## Range of the Elwert approximation at 10 keV

For a 10 keV electron radiating in the field of a bare point nucleus, the Elwert formula multiplies the plane-wave (Born) cross section by $N(\eta')/N(\eta)$, with $N(\eta)=2\pi\eta/(1-e^{-2\pi\eta})$. Here $\eta=Z\alpha/\beta$ and $\eta'=Z\alpha/\beta'$, where $\beta$ and $\beta'$ are the electron's initial and final speeds in units of $c$. We compare it with the exact Coulomb-wave result of the same nonrelativistic dipole model. Since that model omits terms of relative order $\beta^2$, we call the formula good enough where its error lies inside the grey band of Fig. 1.

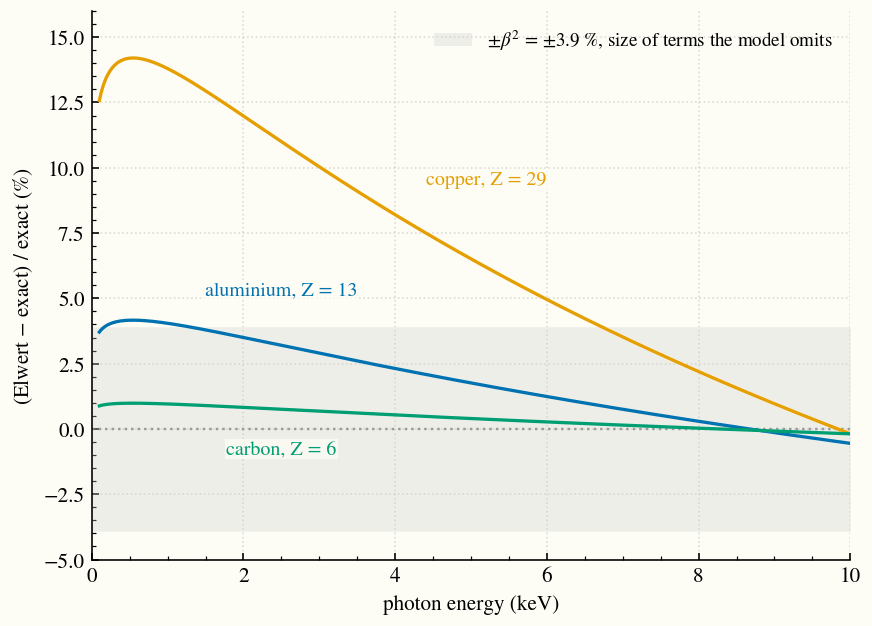

**Figure 1.** Relative deviation of the Elwert cross section from the exact nonrelativistic dipole result, for 10 keV electrons on bare nuclei without screening. Grey band: $\pm\beta^2$, the estimated size of the omitted relativistic and retardation terms.

Carbon meets this criterion at every photon energy shown. Copper meets it only for hard photons, above about 6.7 keV. Aluminium is the marginal case: its curve leaves the band only around its maximum, and by a small fraction of the band's half-width. At weak coupling the error scales as $\eta^2$, hence as $Z^2$ at fixed electron energy. Going from $Z=13$ to $Z=12$ should therefore multiply the aluminium maximum by $(12/13)^2\approx0.85$, more than enough to bring it under the upper edge. We thus estimate that the formula suffices over the whole plotted spectrum up to $Z=12$.

The same scaling should not be carried to copper, where $\eta\approx1.07$. It predicts a ratio of $(29/13)^2\approx5.0$ between the copper and aluminium maxima; the heights in Fig. 1 give only about 3.4. The maxima themselves lie at soft photon energies. Towards still softer photons the Elwert excess over the exact result tends to a constant while the cross section (times photon energy) grows logarithmically, so the relative error turns down again at the left edge.